A 90° pulse tips nuclear spins into the transverse plane, where they fan out evenly over a full circle of precession angles. Equally spaced refocusing pulses of flip angle $\alpha$, applied about the axis along which the spins were first tipped, then bring back a train of echoes. The trains here are calculated for ideal pulses without relaxation, with amplitudes in units of the equilibrium magnetization $M_0$. For $\alpha=74^\circ$ only the first echo is drawn. Where would that train settle?

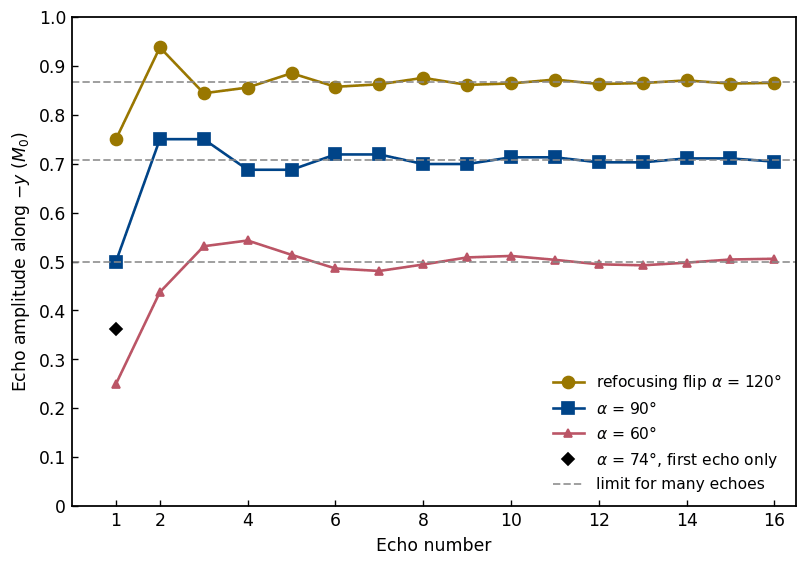

Start with the blue train. Its first marker is at 0.50 and it settles around the dashed line at 0.71, and $0.71^2\approx0.50$. Squaring the dashed level of the salmon or the olive train leads to its own first marker in the same way. So

$$A_\infty=\sqrt{A_1},$$

where $A_1$ is the first echo and $A_\infty$ the settled level.

The first echo contains only what a single pulse refocuses, $A_1=\sin^2(\alpha/2)$. Over many echoes, each spin repeats one fixed rotation, made up of its precession and the pulse. The component along that rotation's axis survives; the rest oscillates at a different rate for each spin and averages away. Averaged over all precession angles, the surviving part is $A_\infty=\sin(\alpha/2)$.

Now read the black diamond: $A_1=0.36\pm0.01$. Then

$$A_\infty=\sqrt{0.36}=0.60,\qquad \delta A_\infty=\frac{0.01}{2\times0.60}\approx0.01.$$

The missing train would settle at $0.60\pm0.01$, about midway between the two lower dashed lines.

The law also works backwards. Suppose you want a settled level of 0.80. The first echo must be $0.80^2=0.64$, and the flip angle $2\arcsin0.80\approx106^\circ$. For pulses of fixed shape and duration, radio-frequency energy scales as $\alpha^2$, so each one costs $(106/180)^2\approx0.35$ of a 180° pulse. You keep 80% of the signal for about a third of the energy. In a real sample, relaxation makes the settled level decay along the train.